# Appendix A. Limits and scaling in Richardson's solution of the reduced BCS model

## A.1 Model and Richardson equations

Each level $j$, of energy $\varepsilon_j$, holds two time-reversed fermion states. With $b_j=c_{j\downarrow}c_{j\uparrow}$ and $n_j$ the number of fermions in the level,

$$H=\sum_j\varepsilon_j n_j-g\sum_{i,j}b_i^\dagger b_j ,\tag{A1}$$

where $g>0$ and the terms $i=j$ are included. A singly occupied level is annihilated by both $b_j$ and $b_j^\dagger$; it is *blocked* and contributes $\varepsilon_j$ to the energy. Let $N$ pairs occupy the $L$ unblocked levels, over which level sums run from here on, and let $|0\rangle$ contain the blocked fermions and no pairs. On unblocked levels $m_j=b_j^\dagger b_j$ is 0 or 1, and $[b_i,b_j^\dagger]=\delta_{ij}(1-2m_j)$.

For complex numbers $E_1,\dots,E_N$, distinct from each other and from every $2\varepsilon_j$, define

$$S^+=\sum_j b_j^\dagger,\qquad B_\nu^\dagger=\sum_j\frac{b_j^\dagger}{2\varepsilon_j-E_\nu},\qquad |\Psi\rangle=\prod_{\nu=1}^N B_\nu^\dagger|0\rangle .$$

The commutation rule and partial fractions give

$$[H,B_\nu^\dagger]=E_\nu B_\nu^\dagger+S^+\Big(1-g\sum_j\frac{1-2m_j}{2\varepsilon_j-E_\nu}\Big),\qquad \Big[\sum_j\frac{m_j}{2\varepsilon_j-E_\nu},B_\mu^\dagger\Big]=\frac{B_\nu^\dagger-B_\mu^\dagger}{E_\nu-E_\mu}.$$

Moving $H$, and then each $m_j$, through to $|0\rangle$ yields

$$(H-\mathcal E)|\Psi\rangle=\sum_\nu R_\nu\,S^+\prod_{\mu\ne\nu}B_\mu^\dagger|0\rangle,\qquad \mathcal E=\sum_\nu E_\nu+\sum_{\text{blocked}}\varepsilon_j .$$

A nonzero $|\Psi\rangle$ is therefore an eigenstate of energy $\mathcal E$ if Richardson's equations hold for every $\nu$:

$$R_\nu\equiv1-\sum_j\frac{g}{2\varepsilon_j-E_\nu}+\sum_{\mu\ne\nu}\frac{2g}{E_\mu-E_\nu}=0 .\tag{A2}$$

## A.2 Dimensional analysis

The quantities $\varepsilon_j$, $g$ and $E_\nu$ are all energies. Equation (A2) is unchanged when they are multiplied by a common factor, and also under the shift $\varepsilon_j\to\varepsilon_j+c$, $E_\nu\to E_\nu+2c$. Write $\varepsilon_j=\bar\varepsilon+d\,\xi_j$, with mean $\bar\varepsilon$, spacing scale $d>0$ and a fixed dimensionless pattern $\xi_j$. Then

$$E_\nu=2\bar\varepsilon+d\,f_\nu(\lambda),\qquad \lambda=g/d ,$$

where $f_\nu$ also depends on $N$ and the pattern. Small $g$ and large $d$ thus form one regime, and large $g$ and small $d$ form another. We set $\bar\varepsilon=0$.

## A.3 Two levels with one pair

Take two fermions in the levels $\varepsilon_{1,2}=\mp d/2$. For one pair the last sum in (A2) is empty, and

$$\frac{g}{-d-E}+\frac{g}{d-E}=1\quad\Longrightarrow\quad E^2+2gE-d^2=0 ,$$

with roots

$$E_\pm=d\,(-\lambda\pm s),\qquad s=\sqrt{1+\lambda^2}.\tag{A3}$$

The remaining four two-fermion states have both levels blocked and energy $\varepsilon_1+\varepsilon_2=0$. Since $E_-<0<E_+$, the ground state is the pair with energy $E_-$, and its lowest excitation breaks the pair.

We define the pair-breaking energy $\Delta=-E_-$, the pair-excitation energy $\Omega=E_+-E_-$, and the correlation energy $E_c=(-d-g)-E_-$. The last is measured from the expectation value of $H$ with the pair held in the lower level. The ground-state amplitudes are proportional to $1/(\mp d-E_-)$, so the probability of finding the pair in the upper level is

$$p=\frac{(d+E_-)^2}{2(d^2+E_-^2)}=\frac12\Big(1-\frac1s\Big).$$

Binomial expansion of $s$ and $1/s$, in $\lambda^2$ or in $\lambda^{-2}$, gives the two regimes. The remainders are $O(\lambda^6)$ and $O(\lambda^{-5})$ respectively.

| Quantity | Closed form | $\lambda\ll1$ | $\lambda\gg1$ |
|---|---|---|---|
| $\Delta/d$ | $\lambda+s$ | $1+\lambda+\frac{\lambda^2}{2}-\frac{\lambda^4}{8}$ | $2\lambda+\frac1{2\lambda}-\frac1{8\lambda^3}$ |
| $\Omega/d$ | $2s$ | $2+\lambda^2-\frac{\lambda^4}{4}$ | $2\lambda+\frac1\lambda-\frac1{4\lambda^3}$ |
| $E_c/d$ | $s-1$ | $\frac{\lambda^2}{2}-\frac{\lambda^4}{8}$ | $\lambda-1+\frac1{2\lambda}-\frac1{8\lambda^3}$ |
| $p$ | $\frac12(1-1/s)$ | $\frac{\lambda^2}{4}-\frac{3\lambda^4}{16}$ | $\frac12-\frac1{2\lambda}+\frac1{4\lambda^3}$ |

At weak coupling the term of $\Delta$ linear in $g$ comes from the terms $i=j$ in (A1), which lower a paired state by $g$ and leave the blocked states unshifted. At strong coupling the pair is shared equally between the levels, and the two excitations merge as $\Omega-\Delta\simeq d^2/(2g)$.

## A.4 Crossovers and numbers

**Convergence.** The roots (A3) coincide at the branch points $\lambda=\pm i$ of $s$. The weak-coupling series therefore converge for $|\lambda|<1$ and the strong-coupling series for $|\lambda|>1$.

The truncations $s_{\rm w}=1+\lambda^2/2$ and $s_{\rm s}=\lambda+1/(2\lambda)$ obey

$$\frac{s_{\rm w}^2}{s^2}=1+\frac{\lambda^4}{4(1+\lambda^2)},\qquad \frac{s_{\rm s}}{s}\bigg|_{\lambda}=\frac{s_{\rm w}}{s}\bigg|_{1/\lambda}.$$

The first ratio increases with $\lambda$ and the second decreases. Switching from $s_{\rm w}$ to $s_{\rm s}$ at $\lambda=1$ thus overestimates $s$ by at most $3/(2\sqrt2)-1$, or 6.07%.

**Scaling exponents.** Differentiating $E_c=d(s-1)$ gives

$$\frac{\partial\ln E_c}{\partial\ln g}=1+\frac1s=2-2p,\qquad \frac{\partial\ln E_c}{\partial\ln d}=-\frac1s .$$

The exponents sum to 1, as A.2 requires. They interpolate between $E_c\simeq g^2/(2d)$ and $E_c\simeq g$, and both reach their midpoints at $\lambda=\sqrt3$, where $p=1/4$.

For a model system with an assumed spacing $d$ = 2 meV, these two crossovers lie at $g$ = 2 meV and $g$ = 3.46 meV. The table lists its values for the assumed couplings $g$ = 0.2, 1, 2, 4 and 20 meV, with energies in meV. The last two columns are the approximations to $E_c$ from $s_{\rm w}$ and $s_{\rm s}$.

| $g$ | $\lambda$ | $\Delta$ | $\Omega$ | $p$ | $E_c$ | $d(s_{\rm w}-1)$ | $d(s_{\rm s}-1)$ |
|---|---|---|---|---|---|---|---|
| 0.2 | 0.100 | 2.21 | 4.02 | 0.00248 | 0.00998 | 0.0100 | 8.20 |
| 1 | 0.500 | 3.24 | 4.47 | 0.0528 | 0.236 | 0.250 | 1 |
| 2 | 1 | 4.83 | 5.66 | 0.146 | 0.828 | 1 | 1 |
| 4 | 2 | 8.47 | 8.94 | 0.276 | 2.47 | 4 | 2.50 |
| 20 | 10 | 40.1 | 40.2 | 0.450 | 18.1 | 100 | 18.1 |

## A.5 Dependence on the number of pairs

Take no blocked levels, $1\le N<L$, and distinct levels in ascending order.

**Weak coupling.** In the ground state $E_\nu\to2\varepsilon_\nu$ for $\nu\le N$ as $g\to0$. Isolating this pole in (A2) gives $E_\nu=2\varepsilon_\nu-g-g^2A_\nu+O(g^3)$, with

$$A_\nu=\sum_{j\ne\nu}\frac1{2(\varepsilon_j-\varepsilon_\nu)}-\sum_{\mu\le N,\ \mu\ne\nu}\frac1{\varepsilon_\mu-\varepsilon_\nu}.$$

Terms linking two occupied levels are antisymmetric and cancel in the sum over $\nu$, leaving

$$\mathcal E=2\sum_{\nu\le N}\varepsilon_\nu-Ng-\frac{g^2}{2}\sum_{\nu\le N}\sum_{j>N}\frac1{\varepsilon_j-\varepsilon_\nu}+O(g^3).\tag{A4}$$

**Strong coupling.** Each level acts as a spin $1/2$ with raising operator $b_j^\dagger$, so $S^z=N-L/2$. The interaction $-gS^+S^-$ has eigenvalues $-g[S(S+1)-S^z(S^z-1)]$. Its ground state is the symmetric state $S=L/2$, and the states with $S=L/2-1$ lie $gL$ higher.

Because $\bar\varepsilon=0$, the perturbation $V=2\sum_j\varepsilon_jm_j$ is a component of a vector operator and has zero mean in the symmetric state. It therefore takes that state into $S=L/2-1$. From $\langle m_j\rangle=N/L$ and $\langle m_im_j\rangle=N(N-1)/[L(L-1)]$ for $i\ne j$, we find $\langle V^2\rangle=4\sigma^2N(L-N)/(L-1)$, where $\sigma^2=\sum_j\varepsilon_j^2/L$. Second-order perturbation theory gives

$$\mathcal E=-gN(L-N+1)-\frac{4\sigma^2N(L-N)}{gL(L-1)}+O(\sigma^3/g^2).\tag{A5}$$

For $L=2$, $N=1$ and $\sigma=d/2$, (A4) and (A5) reduce to $-d-g-g^2/(2d)$ and $-2g-d^2/(2g)$, the expansions of $E_-$.

## A.6 Dependence on the number of levels

Place one pair in $L$ levels of equal spacing $d$, and define its binding energy by $E=2\varepsilon_1-W$. With $x=W/(2d)$ and the digamma function $\psi$, (A2) becomes

$$\frac2\lambda=\sum_{k=0}^{L-1}\frac1{k+x}=\psi(x+L)-\psi(x).\tag{A6}$$

The sum falls monotonically from infinity to zero on $x>0$, so every $g>0$ has one positive root. For $\lambda\to0$ at fixed $L$, (A4) gives $W=g\,[1+\lambda h_{L-1}/2+O(\lambda^2)]$, where $h_L=\sum_{k=1}^L1/k$.

For $L\to\infty$ at fixed $\lambda$, the sum exceeds $\ln(1+L/x)$, so $x$ grows at least in proportion to $L$. Inserting $\psi(z)=\ln(z-\tfrac12)+O(z^{-2})$ in (A6) then gives

$$W=\frac{2Ld}{e^{2/\lambda}-1}+d+O(d/L).\tag{A7}$$

The leading term vanishes faster than any power of $\lambda$ as $\lambda\to0$. We place the crossover between these regimes where $W$ equals the pair-level spacing $2d$. Setting $x=1$ in (A6) gives

$$\lambda_L=\frac{2}{h_L},$$

which is $4/3$ for two levels and tends to zero as $2/\ln L$.

For an assumed $L$ = 40 with the spacing of A.4, $\lambda_L$ = 0.467, corresponding to $g$ = 0.935 meV. At $g=d$, (A6) gives $W$ = 27.01 meV and (A7) gives 27.04 meV, against 2.83 meV for two levels.

The plot below shows $W$ from (A6) against $g$ for $L$ = 40 and $d$ = 2 meV, together with the weak-coupling form $g\,(1+\lambda h_{L-1}/2)$, the large-$L$ form (A7) and the two-level result. At small $g$ the binding energy is close to $g$ for either number of levels, whereas (A7) levels off at $d$ and fails. Around the crossover at $g$ = 0.935 meV, where $W=2d$, the exact curve rises steeply away from the weak-coupling form and joins (A7), far above the two-level result.

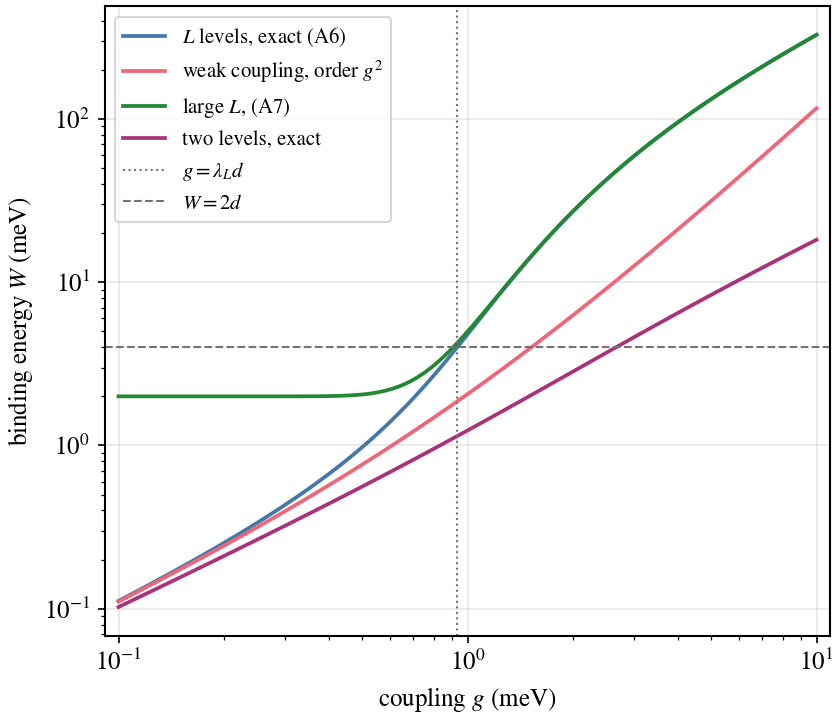

